SYMMETRY PARAMETER OF A CAPACITIVE REACTOR: MARGIN COMMENTS

The result under comment:

ε = V_g/V_p = (A_p/A_g)² (n_p/n_g) (Q_g/Q_p)² (I_g/I_p)

The subscript p marks the powered electrode and g the grounded one. V is the largest voltage across a sheath within one rf period, A the electrode area, n the mean ion density in the sheath, Q the largest sheath charge, and I a number that describes the shape of the ion profile. SI units are used, and e is the positive elementary charge.

1. At "depleted sheath": what is assumed

The discharge burns in oxygen between two flat electrodes, and a ceramic ring bounds it sideways. A counts the bare metal that faces the plasma; metal covered by ceramic is left out. For each electrode, let x run from the metal (x = 0) into the plasma. The premises are:

(a) The sheath is one-dimensional and the same over the whole area A.
(b) The positive ions are singly charged. Their total density N(x) > 0, with O₂⁺ and O⁺ counted together, does not change during the rf period.
(c) For x < s(t) there are neither electrons nor negative ions. For x > s(t) the net charge density and the electric field are zero.

The edge s(t) moves during the period. Its largest value is S.

2. At "integrate Poisson's equation twice": where the factor x comes from

Inside the sheath the charge density is eN, so Gauss's law reads

dE/dx = eN(x)/ε₀, with E(s) = 0.

Integration from x to s gives

E(x) = −(e/ε₀) ∫ₓˢ N(y) dy.

The minus sign means that the field points towards the electrode. Count the sheath voltage as the potential at the edge minus that of the metal:

V(s) = −∫₀ˢ E dx = (e/ε₀) ∫₀ˢ dx ∫ₓˢ N(y) dy.

The double integral covers the triangle 0 < x < y < s. Do the x-integral first: for fixed y, x runs from 0 to y and contributes a factor y. Hence

V(s) = (e/ε₀) ∫₀ˢ y N(y) dy.

An ion thus counts in proportion to its distance from the metal.

3. At "maximum voltage and maximum charge": why they belong to the same instant

The positive charge in the sheath is Q(s) = eA ∫₀ˢ N(x) dx. Differentiating both quantities with respect to the edge position gives

dV/ds = e s N(s)/ε₀ and dQ/ds = eA N(s).

Both are positive for s > 0. Voltage and charge therefore rise together with s, and both peak when s = S. From here on V and Q without an argument mean these peak values.

4. At "the profile integral I": the normalisation

Define the mean density over the fully extended sheath, the scaled position and the scaled profile:

n = (1/S) ∫₀ˢ N(x) dx, taken with upper limit s = S,
ξ = x/S,
h(ξ) = N(Sξ)/n, so that ∫₀¹ h dξ = 1.

Define also

I = 2 ∫₀¹ ξ h(ξ) dξ.

The factor 2 makes I = 1 for a uniform density; it cancels in ε. With these definitions

Q = eAnS and V = e n S² I/(2ε₀).

5. At "hence": why the density ratio turns over

The voltage in comment 4 is proportional to n at fixed width S. The result, however, is written at fixed charge. Insert S = Q/(eAn):

V = (e n I/(2ε₀)) · Q²/(e²A²n²) = Q² I/(2 e ε₀ A² n).

The square of the width brings in 1/n², which outweighs the single n in front. Write this once for each sheath and divide:

V_g/V_p = (Q_g²/Q_p²) (I_g/I_p) (A_p²/A_g²) (n_p/n_g).

This is the stated result. The areas enter squared because the field at the metal has magnitude Q/(ε₀A) and the width is Q/(eAn); each brings one factor 1/A.

6. At "the ratio I_g/I_p is close to one": what can be proved

Suppose that N does not decrease from the metal towards the plasma. Since the integral of (ξ − 1/2) from 0 to 1 vanishes, a constant may be subtracted from h:

I − 1 = 2 ∫₀¹ (ξ − 1/2) [h(ξ) − h(1/2)] dξ ≥ 0,

because the two factors never have opposite signs. Also

2 − I = 2 ∫₀¹ (1 − ξ) h(ξ) dξ > 0.

So 1 ≤ I < 2 for each sheath, and I_g/I_p lies between 1/2 and 2. Closeness to one needs more: equal shapes h in both sheaths give a ratio of 1.

7. At "the sheath density": mean or edge value

If the density N(S) at the extended edge replaces the mean n, the voltage keeps its value when I is replaced by J = I N(S)/n, since J/N(S) = I/n. Exchanging the densities while keeping I changes ε unless N(S)/n is the same on both sides.

8. At "set Q_g = Q_p": the missing charge balance

Let K(t) be the net space charge in the whole gas volume and W(t) the part of it in front of the ceramic. The remainder sits in the two electrode sheaths:

Q_p(t) + Q_g(t) = K(t) − W(t).

Let a be an instant at which the powered sheath has zero width and the grounded one its full width, and b the instant with the roles exchanged. Then

Q_g − Q_p = [K − W] at a, minus [K − W] at b.

The maximum charges are equal if K − W has the same value at both instants. Otherwise the factor (Q_g/Q_p)² must stay.

9. At "ε determines the self-bias": the two equations used

Let Φ(t) be the applied rf voltage without its dc part, and η the dc self-bias of the powered electrode against ground. Going from ground through the plasma to the powered electrode, the potential rises by the grounded sheath voltage and falls by the powered one. The path does not cross the ceramic, and by premise (c) the plasma between the sheaths adds nothing:

Φ(t) + η = V_g(t) − V_p(t).

Assume that instant a coincides with the maximum of Φ and instant b with its minimum. Then

Φ_max + η = V_g and Φ_min + η = −V_p.

Put V_g = εV_p and solve:

η = −(Φ_max + ε Φ_min)/(1 + ε),
V_p = (Φ_max − Φ_min)/(1 + ε).

The derivative dη/dε = (Φ_max − Φ_min)/(1 + ε)² is positive, so a larger ε moves the bias upwards at a fixed waveform.

10. Numerical illustration: oxygen between two plates with a ceramic ring

The ring leaves a disc of radius 150 mm bare on the powered plate and a disc of radius 160 mm on the grounded plate. The drive is a fundamental plus its second harmonic with equal amplitudes V₀ = 200 V:

Φ = V₀ (cos θ + cos 2θ) = V₀ (2c² + c − 1), with c = cos θ.

On −1 ≤ c ≤ 1 the maximum lies at c = 1 and the minimum at c = −1/4. Therefore Φ_max = 2V₀ and Φ_min = −(9/8)V₀.

The ion density is assumed to rise linearly from N_w at the metal to N_b at the edge of the fully extended sheath. The assumed model values are:

Powered side: N_w = 2 × 10¹⁵ m⁻³, N_b = 6 × 10¹⁵ m⁻³
Grounded side: N_w = 2 × 10¹⁵ m⁻³, N_b = 4 × 10¹⁵ m⁻³
Charge ratio: Q_g/Q_p = 0.95

For a linear profile n = (N_w + N_b)/2, and the integral in comment 4 gives

I = 2(N_w + 2N_b)/[3(N_w + N_b)].

Hence I_p = 1.17 and I_g = 1.11. The four factors of ε are:

(A_p/A_g)² = 0.772
n_p/n_g = 1.33
(Q_g/Q_p)² = 0.902
I_g/I_p = 0.952

Their product is ε = 0.885.

Comment 9 then gives V_p = 332 V, V_g = 293 V and a self-bias η = −107 V. With ε = 1 the same waveform would give η = −(7/16)V₀ = −87.5 V; the difference of −19.0 V comes from the asymmetry of the sheaths.

The two peak sheath voltages cross at ε = 1, but the self-bias is still negative there and vanishes only at ε = 1.78. The plot shows V_p, V_g and η against ε for the same waveform, with V₀ fixed at 200 V; the vertical line marks the ε of this example.

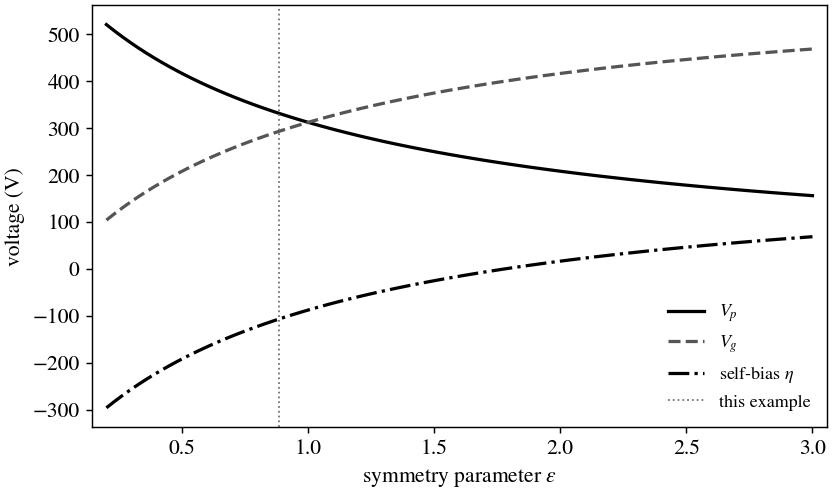

The absolute charges follow from comment 5: Q_p = 127 nC and Q_g = 121 nC. The full sheath widths Q/(eAn) are 2.80 mm on the powered side and 3.12 mm on the grounded side. Integrating the charge density twice over these widths returns the same two sheath voltages. These values belong to the model with the assumed densities and charge ratio.